# Moments between excited states from the double residue

I want the moment $\langle m|A|n\rangle$ between two excited states from the response of the ground state. I use atomic units. The Hamiltonian $H_0$ has a nondegenerate ground state $|0\rangle$ at zero energy and excited states $|k\rangle$ at energies $E_k>0$. The operators $A$, $B$, $C$ are real, spin-free, multiplicative one-electron operators, with $A_{kl}=\langle k|A|l\rangle$ and $\bar A=A-A_{00}$. The perturbation is

$$V(t)=\lambda Be^{-i\omega_1t}+\mu Ce^{-i\omega_2t}+\text{h.c.},$$

with small complex amplitudes $\lambda$ and $\mu$. I take the steady solution at real, nonresonant frequencies and reach the poles as limits. In $\langle A\rangle(t)$, the coefficient of $\lambda e^{-i\omega_1t}$ defines the linear response $\langle\langle A;B\rangle\rangle$. The coefficient of $\lambda\mu e^{-i\omega_\sigma t}$, with $\omega_\sigma=\omega_1+\omega_2$, defines the quadratic response $\langle\langle A;B,C\rangle\rangle$.

## Problem 1. The response functions of the many-electron system

Express both response functions through the eigenstates of $H_0$.

**Solution.** I write the state as $c_0(t)\,(|0\rangle+|\chi\rangle)$ with $\langle0|\chi\rangle=0$. Projecting the Schrödinger equation on $|0\rangle$ gives $i\dot c_0=c_0(V_{00}+\langle0|V|\chi\rangle)$. Projecting with $Q=1-|0\rangle\langle0|$ and eliminating $\dot c_0$ gives

$$i\partial_t|\chi\rangle=H_0|\chi\rangle+QV|0\rangle+Q\bar V|\chi\rangle-|\chi\rangle\langle0|V|\chi\rangle .$$

The last term is of third order. I solve the rest by iteration with the resolvent

$$\Gamma(\omega)=\sum_{k\ne0}\frac{|k\rangle\langle k|}{\omega-E_k}.$$

The coefficient of $\lambda$ in $|\chi\rangle$ is $\Gamma(\omega_1)B|0\rangle$, that of $\mu$ is $\Gamma(\omega_2)C|0\rangle$, and that of $\lambda\mu$ is

$$\Gamma(\omega_\sigma)\left[\bar B\,\Gamma(\omega_2)C+\bar C\,\Gamma(\omega_1)B\right]|0\rangle .$$

The coefficients of $\lambda^*$, $\mu^*$ and $\lambda^*\mu^*$ are the same with all frequencies reversed. Their adjoints supply the terms in $\lambda$, $\mu$ and $\lambda\mu$ of the bra. The expectation value is

$$\langle A\rangle-A_{00}=\frac{\langle0|A|\chi\rangle+\langle\chi|A|0\rangle+\langle\chi|\bar A|\chi\rangle}{1+\langle\chi|\chi\rangle},$$

and the denominator first matters in third order. Collecting terms, I get

$$\langle\langle A;B\rangle\rangle=\sum_{k\ne0}\left[\frac{A_{0k}B_{k0}}{\omega_1-E_k}-\frac{B_{0k}A_{k0}}{\omega_1+E_k}\right],\tag{1}$$

$$\begin{aligned}\langle\langle A;B,C\rangle\rangle=\mathcal P\,\langle0|\big[&A\,\Gamma(\omega_\sigma)\bar B\,\Gamma(\omega_2)C+C\,\Gamma(-\omega_2)\bar B\,\Gamma(-\omega_\sigma)A\\&+B\,\Gamma(-\omega_1)\bar A\,\Gamma(\omega_2)C\big]|0\rangle .\end{aligned}\tag{2}$$

Here $\mathcal P$ adds the three terms with $(B,\omega_1)$ and $(C,\omega_2)$ exchanged.

## Problem 2. The double residue

Find the residue of (2) at $\omega_1=-E_m$, $\omega_2=E_n$. Assume that $|E_n-E_m|$ is not an excitation energy. If a level is degenerate, assume that $B$ reaches the single state $m$ of its level from the ground state, and $C$ the single state $n$.

**Solution.** The two poles come from

$$(\omega_1+E_m)\,\Gamma(-\omega_1)\to-|m\rangle\langle m|,\qquad(\omega_2-E_n)\,\Gamma(\omega_2)\to|n\rangle\langle n| .$$

Four of the six terms contain $\Gamma(\pm\omega_\sigma)$, which stays finite by assumption. This includes $m=n$, because $\Gamma$ omits the ground state. Each of these terms has one further resolvent, hence at most a simple pole, and drops out. The exchanged partner of the third term contains $\Gamma(-E_n)$ and $\Gamma(-E_m)$, both finite. The third term remains:

$$\lim\,(\omega_1+E_m)(\omega_2-E_n)\langle\langle A;B,C\rangle\rangle=-B_{0m}\left(A_{mn}-\delta_{mn}A_{00}\right)C_{n0}.\tag{3}$$

The outer factors follow from the simple residues of (1). If neither vanishes, I divide by $-B_{0m}C_{n0}$. For $m\ne n$ this leaves the transition moment, and for $m=n$ the change of $\langle A\rangle$ on excitation.

## Problem 3. The Kohn–Sham modes

Find the poles and residues of the first-order Kohn–Sham density matrix, for an adiabatic density functional and a stable ground state.

**Solution.** I use a finite basis of real ground-state spin orbitals $\phi_p$ with energies $\epsilon_p$. The indices $i,j$ are occupied and $a,b$ virtual. The density matrix $P$ is a projector, obeys $i\dot P=[F+V,P]$ with the Kohn–Sham matrix $F$, and gives $\langle A\rangle=\operatorname{tr}(AP)$. Any matrix $Z$ has a density $n_Z=\sum_{pq}Z_{pq}\phi_p\phi_q$, summed over spin.

Adiabatic means that the potential is the ground-state functional of the instantaneous density. About the ground state $P_0$,

$$F=F_0+K[\delta P]+\tfrac12G[\delta P,\delta P]+\dots$$

Here $K[Z]$ is the matrix of the potential $\int f_{\rm Hxc}\,n_Z$, and $G[Z,W]$ is that of $\iint g_{\rm xc}\,n_Zn_W$. The kernels are the second and third functional derivatives of the Hartree plus exchange-correlation energy. They are real, symmetric and independent of frequency.

Let $P^B$ be the coefficient of $\lambda e^{-i\omega_1t}$ in $P$. The condition $P^2=P$ gives $P^B=P_0P^B+P^BP_0$, so its occupied and virtual diagonal blocks vanish. I call such a matrix a particle–hole (ph) matrix and write its blocks as $X_{ai}=Z_{ai}$ and $Y_{ai}=Z_{ia}$. The equation of motion is

$$(\omega_1-L)P^B=[B,P_0],\qquad LZ=[F_0,Z]+[K[Z],P_0].\tag{4}$$

The modes $LT_k=\Omega_kT_k$ obey the Casida equations

$$\begin{aligned}(\epsilon_a-\epsilon_i)X^k_{ai}+K[T_k]_{ai}&=\Omega_kX^k_{ai},\\(\epsilon_a-\epsilon_i)Y^k_{ai}+K[T_k]_{ia}&=-\Omega_kY^k_{ai}.\end{aligned}\tag{5}$$

To expand in them I define, for ph matrices,

$$(Z,W)=\operatorname{tr}\left(Z^\dagger[W,P_0]\right)=\sum_{ai}\left(X^{Z*}_{ai}X^W_{ai}-Y^{Z*}_{ai}Y^W_{ai}\right).$$

The symmetry of the kernel makes $(Z,LW)$ a Hermitian form, and by stability I mean that it is positive definite. Then $L$ is self-adjoint in this positive product, so its modes are complete and its eigenvalues real and nonzero. Since $L(Z^\dagger)=-(LZ)^\dagger$, each $T_k$ with $\Omega_k>0$ has a partner $T_k^\dagger$ at $-\Omega_k$. I choose real amplitudes with $(T_k,T_l)=\delta_{kl}$, $(T_k^\dagger,T_l^\dagger)=-\delta_{kl}$ and $(T_k,T_l^\dagger)=0$. For any ph source $S$,

$$(\omega-L)^{-1}S=\sum_k\left[\frac{T_k\,(T_k,S)}{\omega-\Omega_k}-\frac{T_k^\dagger\,(T_k^\dagger,S)}{\omega+\Omega_k}\right].\tag{6}$$

For $S=[B,P_0]$ the two projections are $\operatorname{tr}(BT_k^\dagger)$ and $\operatorname{tr}(BT_k)$. Thus $\operatorname{tr}(AP^B)$ has the form (1), with $\Omega_k$ for $E_k$ and $A_{0k}=\operatorname{tr}(AT_k)$. The residues that I need are

$$(\omega_1+\Omega_m)P^B\to-B_{0m}T_m^\dagger,\qquad(\omega_2-\Omega_n)P^C\to C_{n0}T_n .\tag{7}$$

## Problem 4. The second-order density matrix

Find the coefficient $P^{BC}$ of $\lambda\mu e^{-i\omega_\sigma t}$, which gives $\langle\langle A;B,C\rangle\rangle=\operatorname{tr}(AP^{BC})$.

**Solution.** The terms in $\lambda\mu$ of the equation of motion are

$$(\omega_\sigma-L)P^{BC}=[B+K[P^B],P^C]+[C+K[P^C],P^B]+[G[P^B,P^C],P_0].$$

The factor $\tfrac12$ in front of $G$ cancels against the two orders of its arguments. I split $P^{BC}=P_{\rm d}+P_{\rm ph}$ into a block-diagonal part and a ph part. In this order $P^2=P$ reads

$$P^{BC}-P_0P^{BC}-P^{BC}P_0=\{P^B,P^C\},$$

where the braces denote the anticommutator. The left side keeps the virtual block of $P^{BC}$, reverses the sign of the occupied block and removes the ph blocks. Therefore

$$P_{\rm d}=(1-2P_0)\{P^B,P^C\}.\tag{8}$$

In $LP_{\rm d}$, the term $[F_0,P_{\rm d}]$ is block diagonal and $[K[P_{\rm d}],P_0]$ is a ph matrix. The ph part of the equation of motion is then

$$\begin{aligned}(\omega_\sigma-L)P_{\rm ph}={}&\big([B+K[P^B],P^C]+[C+K[P^C],P^B]\big)_{\rm ph}\\&+\big[K[P_{\rm d}]+G[P^B,P^C],P_0\big].\end{aligned}\tag{9}$$

The diagonal blocks are products of first-order quantities, while the ph blocks need one more linear solution, at the sum frequency.

## Problem 5. The state-to-state density

Take the double residue of (8) and (9). Put $\omega_{nm}=\Omega_n-\Omega_m$, and assume that $|\omega_{nm}|$ differs from every $\Omega_k$.

**Solution.** I multiply by $(\omega_1+\Omega_m)(\omega_2-\Omega_n)$ and use (7). The commutators $[B,P^C]$ and $[C,P^B]$ have a single pole each and drop out. Every other term is bilinear in $P^B$ and $P^C$ and acquires the factor $-B_{0m}C_{n0}$. The operator $\omega_\sigma-L$ tends to $\omega_{nm}-L$, which is invertible on ph matrices by assumption.

The residue of $P^{BC}$ is therefore $-B_{0m}C_{n0}(U+R)$, with $U$ from (8) and $R$ from (9). I define the TDDFT moment by matching this to (3):

$$A_{mn}-\delta_{mn}A_{00}=\operatorname{tr}\left[A\,(U+R)\right].\tag{10}$$

The **unrelaxed part** is $U=(1-2P_0)\{T_m^\dagger,T_n\}$. With $(T_m^\dagger)_{ia}=X^m_{ai}$ and $(T_m^\dagger)_{ai}=Y^m_{ai}$, its blocks are

$$\begin{aligned}U_{ab}&=\sum_i\left(X^n_{ai}X^m_{bi}+Y^m_{ai}Y^n_{bi}\right),\\U_{ij}&=-\sum_a\left(X^m_{ai}X^n_{aj}+Y^n_{ai}Y^m_{aj}\right).\end{aligned}\tag{11}$$

It consists of $XX$ and $YY$ products. The **relaxation part** is the ph matrix that solves

$$(\omega_{nm}-L)R=S,\tag{12}$$

$$S=\big([K[T_m^\dagger],T_n]+[K[T_n],T_m^\dagger]\big)_{\rm ph}+\big[K[U]+G[T_m^\dagger,T_n],P_0\big].\tag{13}$$

Equation (12) has the operator of the linear response problem (4), taken at the difference of the two excitation energies. It becomes a static problem for $m=n$. The probes $B$ and $C$ have cancelled from both parts.

## Problem 6. Consequences of the result

Show that (10) conserves the electron number and is Hermitian. Find its limit without interaction and its behaviour as $\omega_{nm}$ approaches an excitation energy.

**Solution.** The traces of the two blocks in (11) cancel, and $R$ has no diagonal elements. Thus $\operatorname{tr}(U+R)=0$, and adding a constant to $A$ changes neither side of (10).

Exchanging $m$ and $n$ turns $U$ into $U^\dagger$, $S$ into $-S^\dagger$ and $\omega_{nm}$ into $-\omega_{nm}$. The adjoint of (12) is $(-\omega_{nm}-L)R^\dagger=-S^\dagger$, so $R$ turns into $R^\dagger$. Hence $A_{nm}=A_{mn}^*$.

Without kernels, $Y$ and $S$ vanish, and I can take each mode to be one orbital jump. For $m=(i\to a)$ and $n=(i\to b)$ with $a\ne b$, (11) gives $U_{ba}=1$, and the moment is the orbital integral $A_{ab}$. For $m=n$ it gives $A_{aa}-A_{ii}$, so the subtraction of $A_{00}$ is already contained in $U$.

For the frequency dependence I insert (6) into (12):

$$\operatorname{tr}(AR)=\sum_k\left[\frac{A_{0k}\,(T_k,S)}{\omega_{nm}-\Omega_k}-\frac{A_{k0}\,(T_k^\dagger,S)}{\omega_{nm}+\Omega_k}\right].\tag{14}$$

The relaxation thus mixes ground-state transition moments into the moment between the excited states. It diverges as $\omega_{nm}\to\pm\Omega_k$ unless the corresponding numerator vanishes. A matrix element of $\bar A$ between normalised states in a finite basis is bounded, so this pole belongs to the adiabatic theory, and I must keep the nonresonance premise of Problem 5.

## Problem 7. Beryllium, from 2s2p ¹P to 2s3s ¹S

Reduce (10)–(13) to closed form for a model atom with a frozen 1s² core, a doubly occupied 2s orbital, and empty 2p and 3s orbitals.

**Solution.** I label the spatial orbitals $\phi_1=2s$, $\phi_2=2p_z$ and $\phi_3=3s$. State $m$ is the singlet $1\to2$ and state $n$ is the singlet $1\to3$. I take $A=B=z$, which selects the $z$ component of the ¹P level. Parity forbids a dipole moment between the ground state and $n$, so $C$ must be another operator. I take a spherical one with $\langle\phi_1|C|\phi_3\rangle\ne0$.

The ground state is spherical, so the kernels conserve parity and angular momentum. All the induced potentials are axially symmetric and do not couple $2p_x$ or $2p_y$ to my three orbitals. Both spins have the same matrices. From here on I write the matrix of one spin and double the traces.

With $(pq|rs)=\iint\phi_p\phi_q\,f_{\rm Hxc}\,\phi_r\phi_s$, the parameters are

$$\Delta_m=\epsilon_2-\epsilon_1,\quad\Delta_n=\epsilon_3-\epsilon_1,\quad\kappa_m=(12|12),\quad\kappa_n=(13|13),$$

$$J=(23|12),\qquad M=(22|13)-(11|13).$$

I also need the dipole integrals $d_{pq}=\langle\phi_p|z|\phi_q\rangle$ and the integral $g$ of $g_{\rm xc}$ with the three products $\phi_1\phi_2$, $\phi_1\phi_2$ and $\phi_1\phi_3$.

*Modes.* Parity separates the two excitations. I set $(T_m)_{21}=x_m/\sqrt2$ and $(T_m)_{12}=y_m/\sqrt2$, and likewise for $T_n$ with orbital 3. The normalisation is $x^2-y^2=1$. With $u=x+y$, the induced potentials are

$$K[T_m]_{pq}=\sqrt2\,u_m\,(pq|12),\qquad K[T_n]_{pq}=\sqrt2\,u_n\,(pq|13),$$

and $K[T_m^\dagger]=K[T_m]$. For either mode, (5) becomes $\Delta x+2\kappa u=\Omega x$ and $\Delta y+2\kappa u=-\Omega y$. Their sum and difference give

$$\Omega^2=\Delta(\Delta+4\kappa),\qquad u=\sqrt{\Delta/\Omega},\qquad x,y=\tfrac12\left(u\pm u^{-1}\right).\tag{15}$$

The ground-state moment is $z_{0m}=\sqrt2\,u_md_{12}$.

*Unrelaxed part.* The two modes use different virtual orbitals, so the occupied block of (11) vanishes. The virtual block has $U_{32}=x_mx_n/2$ and $U_{23}=y_my_n/2$. Hence

$$z^U=w\,d_{23},\qquad w=x_mx_n+y_my_n .\tag{16}$$

*Source.* The source has odd parity, so its elements are $S_{21}$ and $S_{12}$. The four terms of (13) contribute as follows.

| Term | to $S_{21}$ | to $S_{12}$ |
|---|---|---|
| $[K[T_m^\dagger],T_n]$ | $Ju_mx_n$ | $-Ju_my_n$ |
| $[K[T_n],T_m^\dagger]$ | $Mu_ny_m$ | $-Mu_nx_m$ |
| $[K[U],P_0]$ | $Jw$ | $-Jw$ |
| $[G[T_m^\dagger,T_n],P_0]$ | $2gu_mu_n$ | $-2gu_mu_n$ |

Writing $S_{21}=s_+$ and $S_{12}=-s_-$, I have

$$\begin{aligned}s_+&=J(u_mx_n+w)+Mu_ny_m+2gu_mu_n,\\s_-&=J(u_my_n+w)+Mu_nx_m+2gu_mu_n .\end{aligned}\tag{17}$$

*Relaxation.* With $R_{21}=r_+$ and $R_{12}=r_-$, the sum and difference of the two components of (12) are

$$\begin{aligned}\omega_{nm}(r_++r_-)&=\Delta_m(r_+-r_-)+s_+-s_-,\\\omega_{nm}(r_+-r_-)&=(\Delta_m+4\kappa_m)(r_++r_-)+s_++s_- .\end{aligned}$$

I eliminate $r_+-r_-$ and use $z^R=2d_{12}(r_++r_-)$:

$$z^R=2d_{12}\,\frac{\Delta_m(s_++s_-)+\omega_{nm}(s_+-s_-)}{\omega_{nm}^2-\Omega_m^2}.\tag{18}$$

The transition moment is $z_{mn}=z^U+z^R$. The relaxation runs through the 2s–2p mode itself, so the pole of (14) lies at $\Omega_n=2\Omega_m$ in this model.

## Problem 8. The absorption strength

Evaluate the moment and the oscillator strength for the following assumed parameters, in atomic units. The results belong to this model and are not data for the real atom. The orbital phases are fixed so that both dipole integrals are positive, and the signs of $J$, $M$ and $g$ are part of the assumption.

| Parameter | Assumed value |
|---|---|
| $\Delta_m$ | 0.13 |
| $\Delta_n$ | 0.24 |
| $\kappa_m$ | 0.04 |
| $\kappa_n$ | 0.005 |
| $J$ | −0.005 |
| $M$ | 0.002 |
| $g$ | −0.001 |
| $d_{12}$ | 1.6 |
| $d_{23}$ | 1.4 |

**Solution.** The gaps and both $\kappa$ are positive, so the model is stable. Equation (15) gives these modes.

| State | $\Omega$ (hartree) | $\Omega$ (eV) | $x$ | $y$ |
|---|---|---|---|---|
| 2s2p ¹P | 0.1942 | 5.28 | 1.0202 | -0.2019 |
| 2s3s ¹S | 0.2498 | 6.80 | 1.0002 | -0.0200 |

The absorbed photon has $\omega_{nm}$ = 0.0556 hartree, or 1.51 eV. This lies below both singlet excitation energies. A spin-free source reaches no triplet mode, so (12) is nonresonant.

In (16), the $XX$ product contributes 1.4285 bohr and the $YY$ product 0.0057 bohr, so $z^U$ = 1.4342 bohr. The sources (17) are $s_+$ = -0.01121 and $s_-$ = -0.00464 hartree. Equation (18) then gives $z^R$ = 0.2244 bohr.

I define the absorption oscillator strength in the length form, averaged over the three Cartesian states $m_\alpha$ of the initial level. Rotational symmetry gives $\langle m_\alpha|r_\beta|n\rangle=\delta_{\alpha\beta}z_{mn}$, so

$$f_{mn}=\frac23\,\omega_{nm}\cdot\frac13\sum_{\alpha\beta}\left|\langle m_\alpha|r_\beta|n\rangle\right|^2=\frac23\,\omega_{nm}\,z_{mn}^2 .$$

To separate the contributions I keep the same photon energy in this prefactor for each row.

| Moment used | Moment (bohr) | $f_{mn}$ |
|---|---|---|
| Orbital integral $d_{23}$ | 1.400 | 0.0727 |
| Unrelaxed, $XX+YY$ | 1.434 | 0.0763 |
| With (12) solved at zero frequency | 1.609 | 0.0960 |
| With (12) solved at $\omega_{nm}$ | 1.659 | 0.1020 |

For these parameters the relaxation exceeds the $YY$ term and raises the oscillator strength by 34 % over the unrelaxed value. Solving (12) at zero frequency with the same source recovers 78 % of $z^R$. Because $z^R$ is linear in $J$, $M$ and $g$, reversing all three assumed signs would reverse it and lower the strength to 0.0543.

The plot below shows the moment as I vary $\Delta_n$, and with it $\omega_{nm}$, keeping all other parameters at their assumed values. The unrelaxed moment and the moment with (12) solved at zero frequency hardly change. The full moment agrees with the latter at small $\omega_{nm}$ but rises ever more steeply towards the pole of the adiabatic theory at $\omega_{nm}=\Omega_m$, which lies just beyond the plotted range at $\Delta_n$ = 0.38 hartree.

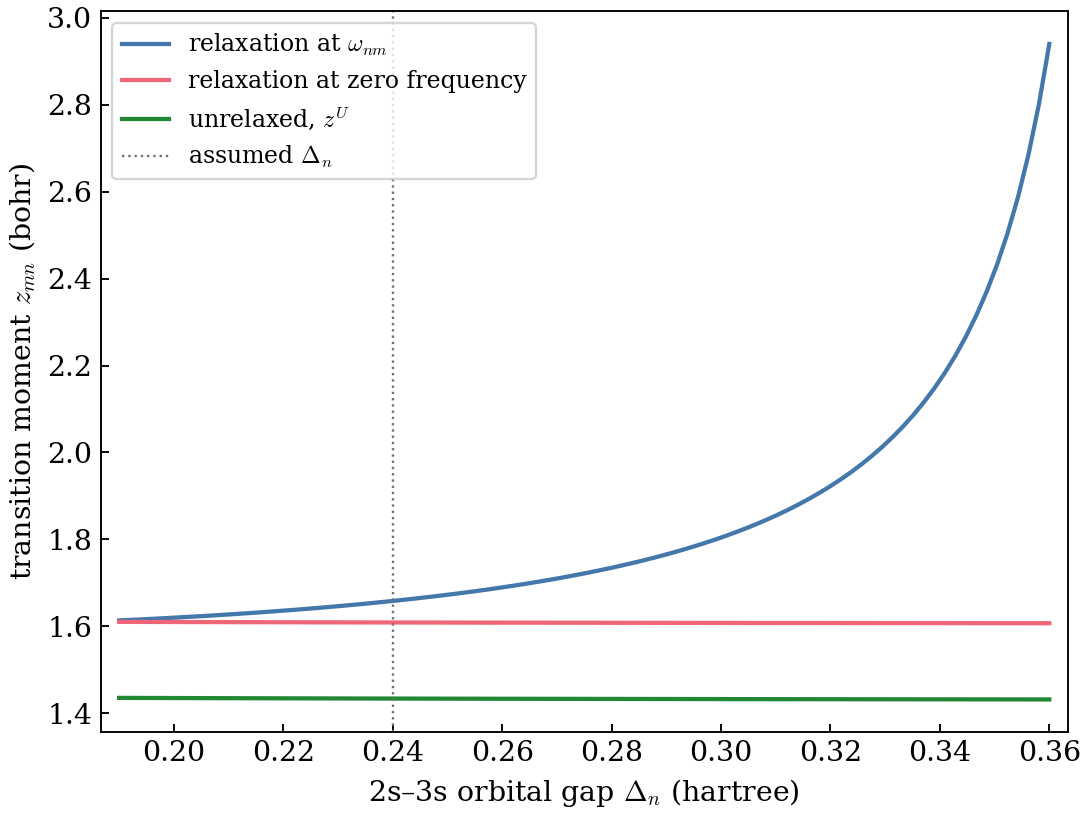

With the parameters as assumed, the double residue gives the model's 2s2p ¹P → 2s3s ¹S absorption at 1.51 eV a transition moment of 1.66 bohr and an oscillator strength of 0.102.